Depletion of silane behind the front edge of a wafer with finite surface reactivity

PROBLEM

Hydrogen carrying a mole fraction X = 0.001 of silane flows over a silicon wafer in a horizontal reactor. Gas and wafer are at T = 1000 K, and the pressure is P = 100 kPa. The wafer is treated as a strip of length L = 20 cm, set flush in an inert wall, with a straight front edge at right angles to the flow. The coordinate x runs downstream from the front edge, and y is the height above the wafer. The flow is steady and parallel to the wall, with velocity u = S y and shear rate S = 200 s⁻¹.

Silicon is deposited by the overall reaction SiH₄ → Si + 2 H₂, taken to be of first order at the surface. The number of molecules consumed per unit area and time is J = k Cs, where C(x, y) is the number density of silane and Cs(x) = C(x, 0). The model has three assumed parameters:

surface rate constant k = 1 cm/s,
diffusion coefficient of silane in the gas D = 5 cm²/s,
number density of atoms in the film N = 5 × 10²² cm⁻³.

All numerical results belong to this model. Its premises are:

1. The gas is ideal and isothermal, and so dilute in silane that the reaction changes neither the flow nor D.
2. Silane reacts on the wafer and nowhere else. The constant k is finite and has the same value all over the wafer.
3. The gas fills the half-space y > 0, with u = S y throughout. At x = 0 and far from the wall, C has the inlet value C₀.
4. Silane moves along x by convection and along y by diffusion. Diffusion along x is omitted, and nothing depends on the third coordinate.

Tasks

(a) Derive Cs(x)/C₀ as a series, and identify the length ℓ on which it varies.

(b) Obtain the behaviour just behind the front edge, with a bound on the truncation error. Confirm the leading coefficient by finding the concentration profile to first order in k.

(c) Decide which step controls the deposition at the front edge and which controls it far downstream on an unlimited strip.

(d) Calculate the growth rate at the front edge, at x = 1, 5 and 10 cm and at the rear edge, and its mean over the wafer. Find how the rate at the rear edge responds to small changes of k and S.

(e) Find where the growth rate has fallen by the fraction f = 0.1 of its front-edge value. What shear rate, or what rate constant, would keep the fall over the whole wafer within f?

(f) Use the profile of (b) to find the distance beyond which the omitted diffusion along x is small compared with convection.

Mathematical data

The solution of d²F/dt² = t F that decays as t → ∞ is the Airy function Ai(t), with

Ai(0) = 3^(−2/3)/Γ(2/3), Ai′(0) = −3^(−1/3)/Γ(1/3).

The Laplace transform of x^a is Γ(1 + a)/p^(1 + a) for a > −1. The gamma function obeys Γ(1 + a) = a Γ(a) and Γ(1/3) Γ(2/3) = 2π/√3, and ln Γ is convex for positive argument. The incomplete gamma function Γ(a, b) is the integral of t^(a − 1) exp(−t) from t = b to ∞. The integral of exp(−v³) from v = 0 to ∞ is Γ(4/3).

SOLUTION

(a) The surface concentration

By premises 1, 2 and 4, the steady balance of silane in the gas is

S y ∂C/∂x = D ∂²C/∂y²  for x > 0, y > 0.  (1)

At the wafer the diffusive flux towards the wall equals the rate of consumption. With J counted positive towards the wall,

J = D ∂C/∂y = k Cs  at y = 0.  (2)

Define the depletion φ(x, y) = 1 − C/C₀ and the surface ratio θ(x) = Cs/C₀ = 1 − φ(x, 0). The depletion obeys the same equation (1), vanishes at x = 0 and as y → ∞, and satisfies −D ∂φ/∂y = k θ at the wall.

Let Φ(p, y) and Θ(p) be the Laplace transforms of φ and θ with respect to x. Since φ vanishes at x = 0, the derivative ∂φ/∂x transforms to pΦ, and (1) becomes

d²Φ/dy² = q³ y Φ,  q = (S p/D)^(1/3).

This is the Airy equation in the variable t = q y. The solution that decays far from the wall is

Φ(p, y) = Φ(p, 0) Ai(q y)/Ai(0).

Its slope at the wall is −β q Φ(p, 0), where

β = −Ai′(0)/Ai(0) = 3^(1/3) Γ(2/3)/Γ(1/3) = 0.7290.

With Φ(p, 0) = 1/p − Θ, the transformed wall condition reads

D β q (1/p − Θ) = k Θ.  (3)

The ratio D β q/k is a pure number and can be written as (pℓ)^(1/3), with

ℓ = β³ D² S/k³.  (4)

The unit of ℓ is (cm²/s)² · s⁻¹/(cm/s)³ = cm, so ℓ is a length. Solving (3) for Θ gives

Θ(p) = 1/{p [1 + (pℓ)^(−1/3)]}.  (5)

For pℓ > 1 this expands in an absolutely convergent geometric series,

Θ(p) = Σ (−1)ⁿ ℓ^(−n/3) p^(−1 − n/3),

where here and below Σ runs over n = 0, 1, 2, … . Each power p^(−1 − n/3) is the transform of x^(n/3)/Γ(1 + n/3). Inversion term by term therefore gives

θ = Cs/C₀ = Σ (−z)ⁿ/Γ(1 + n/3),  z = (x/ℓ)^(1/3).  (6)

The ratio of the magnitudes of successive terms is z Γ(1 + n/3)/Γ(4/3 + n/3). It tends to zero as n grows, so the series converges for every z. Position, rate constant, diffusion coefficient and shear rate enter θ through the single variable z, and C₀ does not enter at all.

(b) Just behind the front edge

The first terms of (6) are

θ = 1 − z/Γ(4/3) + z²/Γ(5/3) − z³ + … .

Introduce ξ = β z = k x^(1/3)/(D^(2/3) S^(1/3)). Because Γ(4/3) = Γ(1/3)/3, the coefficient of −ξ is

c₁ = 1/[β Γ(4/3)] = 3/[3^(1/3) Γ(2/3)] = 9^(1/3)/Γ(2/3) = 1.536.

The surface concentration thus starts as

Cs/C₀ = 1 − [9^(1/3)/Γ(2/3)] k x^(1/3)/(D^(2/3) S^(1/3)) + O(x^(2/3)).  (7)

The next term is +c₂ ξ², with c₂ = 1/[β² Γ(5/3)] = 2.084. According to (7), Cs is continuous at the front edge, while its slope dCs/dx diverges there as −x^(−2/3).

Call the truncated form θ₁ = 1 − c₁ ξ. By the convexity of ln Γ, the ratio of successive terms in (6) is largest for n = 0, where it equals z/Γ(4/3). For z < Γ(4/3) = 0.893 the terms therefore alternate in sign and decrease from the start, and the Leibniz criterion gives

0 < θ − θ₁ < c₂ ξ².  (8)

In this range the truncated form overstates the depletion.

For the independent check, note that φ is of first order in k. To this order θ may be replaced by 1 in the wall condition, which becomes −D ∂φ/∂y = k: the wall draws a uniform flux k C₀. Try the similarity form

φ = B δ g(η),  η = y/δ,  δ = (9 D x/S)^(1/3),

with a constant B and g(0) = 1. Since dδ/dx = δ/(3x), the derivatives are

∂φ/∂x = B [δ/(3x)] (g − η g′),  ∂²φ/∂y² = B g″/δ.

Substitution in (1), with S δ³ = 9 D x, leaves

g″ = 3η (g − η g′).

The solution with g(0) = 1 that vanishes at infinity is

g(η) = exp(−η³) − η Γ(2/3, η³).

Indeed, differentiation gives g′ = −Γ(2/3, η³), so that g − η g′ = exp(−η³) and g″ = 3η exp(−η³). The wall condition requires −D B g′(0) = D B Γ(2/3) = k, which fixes B. To first order in k,

φ = k δ g(η)/[D Γ(2/3)].  (9)

At y = 0 this equals 9^(1/3) k x^(1/3)/[Γ(2/3) D^(2/3) S^(1/3)] = c₁ ξ, in agreement with (7). The cube root of x in (7) is that of the thickness δ of the depleted layer.

(c) The controlling step

Define the local mass-transfer coefficient h by J = h (C₀ − Cs). Eliminating Cs with J = k Cs gives

J = C₀/(1/k + 1/h),

so the reaction and the transport act as resistances 1/k and 1/h in series. Their ratio is the local Damköhler number

Da = k/h = (1 − θ)/θ.  (10)

We call the deposition kinetically controlled where Da < 1, that is where θ > 1/2, and transport controlled where Da > 1.

Front edge. Inserting (7) in (10) gives, to leading order as x → 0,

Da ≈ c₁ ξ,  h ≈ h₀ = [Γ(2/3)/9^(1/3)] (D² S/x)^(1/3).  (11)

The transport resistance 1/h vanishes as x^(1/3), while the reaction resistance 1/k stays fixed. Hence Da → 0 and J → k C₀. Under premises 1 to 4 the front edge is kinetically controlled for every finite k and every positive D and S. A larger k shortens the kinetically controlled stretch, since ℓ is proportional to k⁻³, but does not remove it.

Far downstream. An integral form of θ gives the behaviour at large z. Write (5) as Θ = μ/[p (1 + μ)] with μ = (pℓ)^(1/3), and cut the p plane along the negative real axis. On the cut plane the argument of μ lies between −π/3 and π/3, so 1 + μ has no zero. Also Θ → 0 for large |p|, and pΘ → 0 at the origin. The inversion contour can therefore be folded onto the cut, with the result

θ = (1/π) ∫₀^∞ exp(−r x) Im Θ(r e^(−iπ)) dr.

Put r = w³/ℓ. Then μ = w e^(−iπ/3), |1 + μ|² = 1 + w + w², and

Im Θ = √3 ℓ/[2 w² (1 + w + w²)],  dr = 3 w² dw/ℓ.

It follows that

θ = [3√3/(2π)] ∫₀^∞ exp(−z³ w³) dw/(1 + w + w²).  (12)

The integrand is positive and decreases with z. Thus θ falls monotonically from 1 to 0, Da rises monotonically, and the control changes once along an unlimited strip.

For large z substitute v = z w. The denominator becomes 1 + v/z + v²/z² and tends to 1, so

θ ≈ 3√3 Γ(4/3)/(2π z) = 1/[Γ(2/3) z].

In the flux J = k C₀ θ the rate constant now cancels:

J ≈ h∞ C₀,  h∞ = [3^(1/3)/Γ(1/3)] (D² S/x)^(1/3).  (13)

Far downstream the deposition is transport controlled. Since z is proportional to k, (13) is also the limit k → ∞ at fixed x, the flux to a perfectly absorbing wall. That flux diverges as x → 0, whereas the flux for finite k tends to k C₀. The limits x → 0 and k → ∞ cannot be interchanged.

The coefficients in (11) and (13) have the same dependence on x, but their ratio is

h₀/h∞ = Γ(1/3) Γ(2/3)/3 = 2π/(3√3) = 1.209.

Using h∞ in the series-resistance formula would therefore overstate the initial depletion by this factor.

(d) Growth rates

The ideal-gas law, with the Boltzmann constant k_B, gives the inlet density

C₀ = X P/(k_B T) = 0.001 × 1.00 × 10⁵ Pa/(1.381 × 10⁻²³ J/K × 1000 K) = 7.24 × 10²¹ m⁻³ = 7.24 × 10¹⁵ cm⁻³.

The flux at the front edge is

J₀ = k C₀ = 1 cm/s × 7.24 × 10¹⁵ cm⁻³ = 7.24 × 10¹⁵ cm⁻² s⁻¹.

Each molecule consumed adds one atom to the film, so the growth rate is G = J/N = G₀ θ, with

G₀ = J₀/N = 7.24 × 10¹⁵ cm⁻² s⁻¹/(5 × 10²² cm⁻³) = 1.45 × 10⁻⁷ cm/s = 1.45 nm/s.

The length (4) is

ℓ = 0.3874 × (5 cm²/s)² × 200 s⁻¹/(1 cm/s)³ = 1937 cm.

At the rear edge z takes the value z_L = (20 cm/1937 cm)^(1/3) = 0.2177. This is below Γ(4/3), so the bound (8) holds over the whole wafer. The series (6) gives

θ(L) = 1 − 0.2438 + 0.0525 − 0.0103 + 0.0019 − 0.0003 + … = 0.800.

The same calculation at the other positions, with (10) for Da, gives:

x = 1 cm: z = 0.0802, θ₁ = 0.910, θ = 0.917, Da = 0.091, G = 1.33 nm/s
x = 5 cm: z = 0.1372, θ₁ = 0.846, θ = 0.865, Da = 0.156, G = 1.25 nm/s
x = 10 cm: z = 0.1728, θ₁ = 0.806, θ = 0.835, Da = 0.198, G = 1.21 nm/s
x = 20 cm: z = 0.2177, θ₁ = 0.756, θ = 0.800, Da = 0.250, G = 1.16 nm/s

At the rear edge θ − θ₁ = 0.0438, below the bound c₂ ξ² = 0.0525 of (8).

The control changes where θ = 1/2. Solving (6) numerically gives z = 0.831, or x = z³ ℓ = 11.1 m, which lies beyond the rear edge. The whole wafer is kinetically controlled, and yet the growth rate falls by 20.0 % along it.

The surface ratio θ = G/G₀ from (12) is plotted against x on logarithmic axes for an unlimited strip, with k = 1 cm/s, D = 5 cm²/s and S = 200 s⁻¹. It passes from the kinetic limit θ = 1 to the transport limit θ ≈ 1/[Γ(2/3) z] of (13), which falls as x^(−1/3), and it stays below both. The transition spans several decades in x, so the depletion is already appreciable at the rear edge, far upstream of the point where Da = 1.

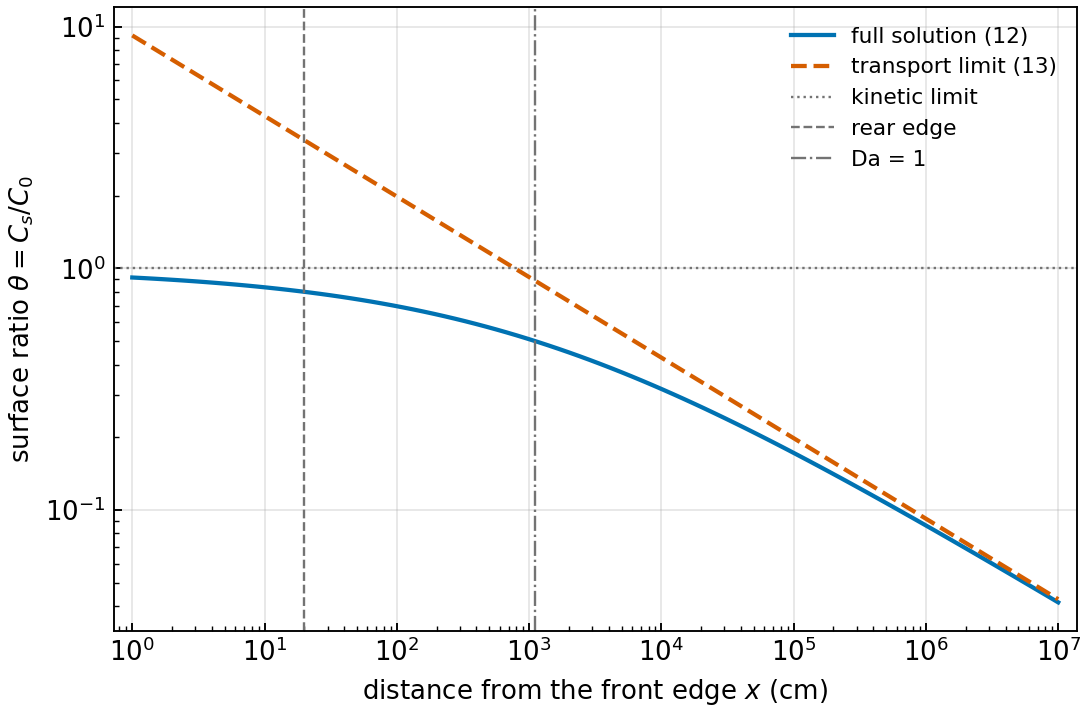

For the mean, note that the average of x^(n/3) over 0 < x < L is L^(n/3)/(1 + n/3). Averaging (6) term by term gives

⟨θ⟩ = Σ (−z_L)ⁿ/Γ(2 + n/3) = 0.844,

so the mean growth rate is ⟨G⟩ = G₀ ⟨θ⟩ = 1.22 nm/s.

For the response to small changes, define m = −d ln θ/d ln z. From (6),

m = −(1/θ) Σ n (−z)ⁿ/Γ(1 + n/3).

Since G is proportional to k θ(z), and z is proportional to k S^(−1/3),

∂ ln G/∂ ln k = 1 − m,  ∂ ln G/∂ ln S = m/3.  (14)

At the front edge m → 0: the rate is proportional to k and independent of the flow. At the rear edge m = 0.204, so a rise of k by 1 % raises G by 0.80 %, and a rise of S by 1 % raises it by 0.068 %.

(e) Uniformity

The rate has fallen by the fraction f where θ = 1 − f. The truncated form (7) gives the estimate

x ≈ (f/c₁)³ D² S/k³ = (0.1/1.536)³ × 5000 cm = 1.38 cm.

The numerical root of the full series (6) is z_f = 0.09803, which gives

x_f = z_f³ ℓ = 1.82 cm.

The estimate falls short of x_f because θ₁ overstates the depletion, and the cube carries the error in z into a larger relative error in x. The stretch up to x_f makes up 9.1 % of the wafer's length but accounts for 50 % of the total fall in growth rate.

As θ is monotonic, the fall over the whole wafer stays within f if z_L ≤ z_f. By (4) this condition is

k³ L/(D² S) ≤ β³ z_f³ = 3.65 × 10⁻⁴.  (15)

With k and D unchanged, the shear rate must be at least

S′ = S L/x_f = 200 s⁻¹ × 20 cm/1.82 cm = 2190 s⁻¹.

With S and D unchanged, the rate constant must be at most

k′ = k (x_f/L)^(1/3) = 0.450 cm/s.

The same uniformity thus requires either a shear rate higher by the factor 11.0 or a rate constant lower by the factor 2.22, the cube root of the first. The second choice lowers G₀ by the factor 2.22. Because θ does not depend on C₀, raising the mole fraction to X k/k′ = 0.00222 restores G₀ without changing the uniformity, within premise 1.

(f) Diffusion along the flow

Compare two flows through a cross-section at position x, both per unit width and both evaluated with the first-order profile (9), which applies for z ≪ 1.

The first is the deficit of silane carried by convection. Integrating (1) over y and using (2) shows that its derivative with respect to x is the wall flux, which is k C₀ to this order. Hence

Q_c = ∫₀^∞ S y C₀ φ dy = k C₀ x.

The second is the diffusive flow along x that premise 4 omits. From (9) and g − η g′ = exp(−η³),

∂φ/∂x = k δ exp(−η³)/[3 x D Γ(2/3)].

With dy = δ dη, the magnitude of this flow is

Q_d = D C₀ ∫₀^∞ (∂φ/∂x) dy = k C₀ δ² Γ(4/3)/[3 x Γ(2/3)].

The ratio of the two is

ε = Q_d/Q_c = γ (δ/x)²,  γ = Γ(4/3)/[3 Γ(2/3)] = 0.2198.

Inserting δ = (9 D x/S)^(1/3) gives

ε = (x_a/x)^(4/3),  x_a = 3γ^(3/4) (D/S)^(1/2).  (16)

With the data of the problem,

x_a = 0.963 × (5 cm²/s ÷ 200 s⁻¹)^(1/2) = 0.152 cm.

At x_f the layer thickness is δ = 0.743 cm and ε = 0.036. At the rear edge δ = 1.65 cm and ε = 0.0015. Premise 4 is consistent with its own solution, in the sense ε ≪ 1, for x ≫ x_a.

The leading-edge law (7) requires z ≪ 1, so the stretch on which it holds together with ε ≪ 1 is x_a ≪ x ≪ ℓ. From (4) and (16),

x_a/ℓ = (3γ^(3/4)/β³) [k/(D S)^(1/2)]³ = 2.49 [k/(D S)^(1/2)]³,

so such a stretch exists when k ≪ (D S)^(1/2). Here (D S)^(1/2) = 31.6 cm/s against k = 1 cm/s, and x_a/ℓ = 7.9 × 10⁻⁵. The condition is met, and the kinetically controlled region extends far beyond the distance x_a within which diffusion along the flow competes with convection.